\section*{Threshold versus cavity length for logarithmic gain}

\subsection*{Threshold condition}

An edge-emitting laser has cavity length $L$, stripe width $w$ and facet power reflectivities $R_1,R_2<1$. Of the terminal current density $J$, a fraction $\eta_i$ recombines in the single quantum well, which is transparent when $\eta_i J=J_{tr}$. The modal power gain is $G=G_0\ln(\eta_i J/J_{tr})$ and the internal loss is $\alpha_i$. The premises are a uniform carrier density and values of $G_0$, $J_{tr}$, $\eta_i$ and $\alpha_i$ that depend on neither $J$ nor $L$.

In steady state, with spontaneous emission into the mode neglected, the round-trip power factor is one: $R_1R_2\,e^{2(G-\alpha_i)L}=1$. Hence
\begin{equation}
G_0\ln\frac{\eta_i J_{th}}{J_{tr}}=\alpha_t,\qquad
\alpha_t=\alpha_i+\frac{\Lambda}{L},\qquad
\Lambda=\tfrac12\ln\frac{1}{R_1R_2}.
\end{equation}
Solving for the threshold gives
\begin{equation}
J_{th}=J_\infty\,e^{L_{opt}/L},\qquad
J_\infty=\frac{J_{tr}}{\eta_i}\,e^{\alpha_i/G_0},\qquad
L_{opt}=\frac{\Lambda}{G_0}.
\label{eq:jth}
\end{equation}

\subsection*{Dimensional analysis}

The scale of current density is $J_{tr}/\eta_i$ and the scale of length is $1/G_0$. The dimensionless groups are $\eta_iJ_{th}/J_{tr}$, $\alpha_i/G_0$, $G_0L$ and $\Lambda$. Equation~\eqref{eq:jth} merges the last two into $x=L/L_{opt}$. The threshold current $I_{th}=wLJ_{th}$ becomes
\begin{equation}
\frac{I_{th}}{wL_{opt}J_\infty}=x\,e^{1/x},\qquad
\frac{d\ln I_{th}}{d\ln L}=1-\frac{L_{opt}}{L}.
\label{eq:ith}
\end{equation}
The slope changes from negative to positive at $L=L_{opt}$, so the current is least there:
\begin{equation}
I_{min}=e\,wL_{opt}J_\infty .
\end{equation}
The parameters $w$ and $J_{tr}/\eta_i$ are pure prefactors of $I_{th}$ and have no crossover.

\subsection*{Short and long cavities}

For $L\gg L_{opt}$, expanding the exponential gives
\begin{equation}
I_{th}=wJ_\infty\left(L+L_{opt}+\frac{L_{opt}^2}{2L}+\dots\right).
\end{equation}
The leading term is the pumped area times $J_\infty$, and the first correction is a constant current. For $L\ll L_{opt}$,
\begin{equation}
\ln\frac{I_{th}}{wL_{opt}J_\infty}=\frac{L_{opt}}{L}-\ln\frac{L_{opt}}{L},
\end{equation}
so the exponential rise dominates and the shrinking area supplies the logarithmic correction. The crossover is at $L_{opt}$. Halving the length from there multiplies the current by $e/2=$ 1.36; doubling it multiplies the current by $2/\sqrt e=$ 1.21.

\subsection*{Gain, loss and reflectivity at fixed length}

\begin{itemize}
\item \textbf{Gain coefficient.} For $G_0\gg\alpha_t$, $J_{th}\approx(J_{tr}/\eta_i)(1+\alpha_t/G_0)$. For $G_0\ll\alpha_t$ the full factor $e^{\alpha_t/G_0}$ is needed. The crossover is $G_0=\alpha_t$.
\item \textbf{Internal loss.} For $\alpha_i\ll G_0$, the loss multiplies the threshold by $1+\alpha_i/G_0$. Above the crossover $\alpha_i=G_0$ the factor $e^{\alpha_i/G_0}$ exceeds $e$.
\item \textbf{Reflectivity.} For $R_1=R_2=R$, $J_{th}=J_\infty R^{-1/(G_0L)}$. With $\delta=1-R$ small against both 1 and $G_0L$, this is $J_\infty[1+\delta/(G_0L)]$. As $R\to0$ it diverges as the stated power. The crossover $L_{opt}=L$ lies at $R=e^{-G_0L}$.
\end{itemize}

\subsection*{Number of wells}

Let $N$ identical wells share the current equally, each with modal gain $g_0\ln[\eta_iJ/(NJ_1)]$, while $\alpha_i$ and $\eta_i$ stay fixed. Then $G_0=Ng_0$, $J_{tr}=NJ_1$ and
\begin{equation}
J_{th}=\frac{NJ_1}{\eta_i}\,e^{\alpha_t/(Ng_0)} .
\end{equation}
At fixed $L$ and for continuous $N$, the derivative is proportional to $1-\alpha_t/(Ng_0)$. The minimum is at $N=\alpha_t/g_0$: each well supplies gain $g_0$ and carries the recombination current density $\eta_iJ_{th}/N=eJ_1$.

For whole wells, one and two tie when $e^{\alpha_t/g_0}=2e^{\alpha_t/(2g_0)}$, that is, at $\alpha_t/g_0=2\ln2$. Below this value one well is best, since $J_{th}$ rises with $N$ beyond $N=2$.

If $L$ is also free, setting $L=\Lambda/(Ng_0)$ gives
\begin{equation}
I_{min}=\frac{e\,w\Lambda J_1}{\eta_i g_0}\,e^{\alpha_i/(Ng_0)} .
\end{equation}
For $\alpha_i>0$ this falls steadily with $N$, so no finite well number is best for current.

\subsection*{Numbers for a model GaInP laser}

Take a model GaInP single-well laser at 670 nm. Its assumed parameters are $G_0=$ 25 cm$^{-1}$, $J_{tr}=$ 200 A/cm$^2$, $\eta_i=$ 0.8, $\alpha_i=$ 5 cm$^{-1}$, $R_1=$ 0.3, $R_2=$ 0.3 and $w=$ 50 $\mu$m. They give $L_{opt}=$ 482 $\mu$m, $J_\infty=$ 305 A/cm$^2$ and $I_{min}=$ 200 mA.

\begin{center}
\begin{tabular}{cccc}
$L/L_{opt}$ & $L$ ($\mu$m) & $J_{th}$ (A/cm$^2$) & $I_{th}$ (mA)\\
\hline
1/2 & 241 & 2260 & 272\\
1 & 482 & 830 & 200\\
2 & 963 & 503 & 242\\
4 & 1930 & 392 & 378
\end{tabular}
\end{center}

At $L=4L_{opt}$ the two-term law $wJ_\infty(L+L_{opt})$ lies 2.6\% below the full result.

The plot below shows $I_{th}$ against $L$ for the single-well model, together with the two-term law and its leading term, at fixed $G_0=$ 25 cm$^{-1}$, $\alpha_i=$ 5 cm$^{-1}$, $R_1=$ 0.3, $R_2=$ 0.3, $w=$ 50 $\mu$m, $J_{tr}=$ 200 A/cm$^2$ and $\eta_i=$ 0.8. The full result has its minimum at $L_{opt}$ and rises steeply in shorter cavities, where both approximations keep falling. In longer cavities it approaches the two-term law, while the leading term alone stays well below.

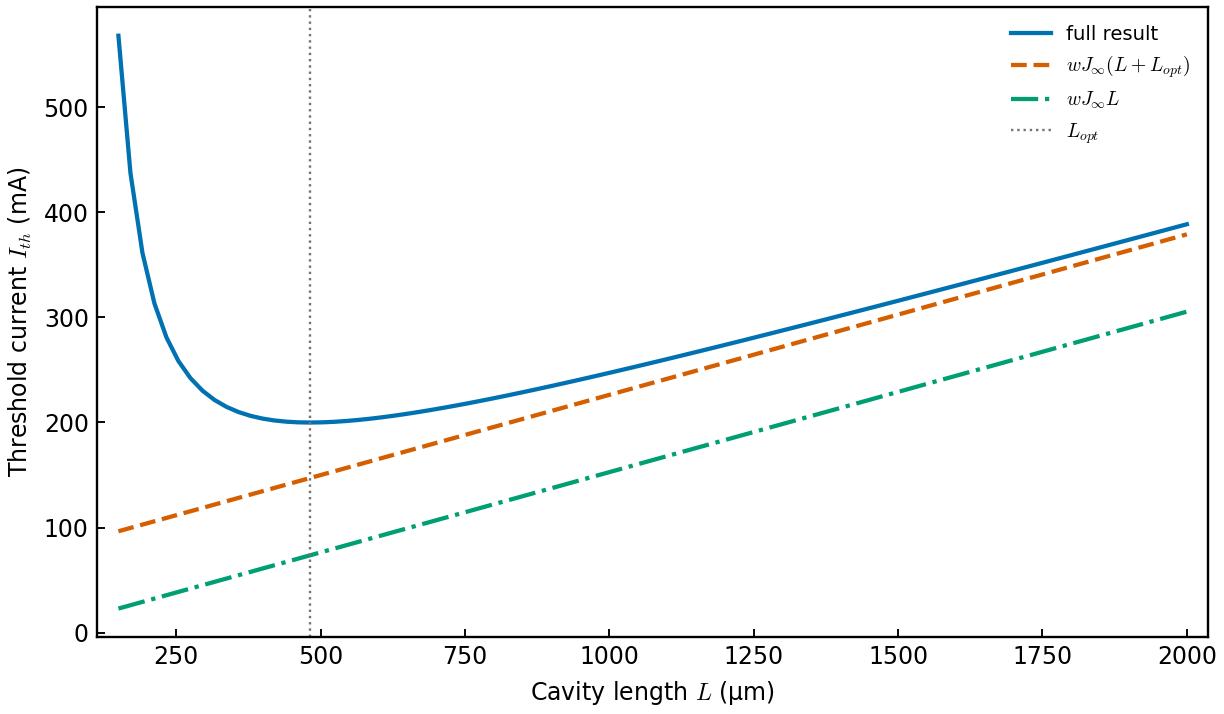

For a cavity of 1000 $\mu$m, the gain crossover is at $G_0=$ 17.0 cm$^{-1}$, the internal-loss crossover at $\alpha_i=$ 25 cm$^{-1}$, and the reflectivity crossover at $R=$ 0.0821.

At $L_{opt}$, $\alpha_t/G_0=1+\alpha_i/G_0=$ 1.20, which is below $2\ln2=$ 1.39; one well therefore has the lowest threshold at this length. Two wells win over one below
\begin{equation}
L_{12}=\frac{L_{opt}}{2\ln2-\alpha_i/G_0},
\end{equation}
which is 406 $\mu$m in this model.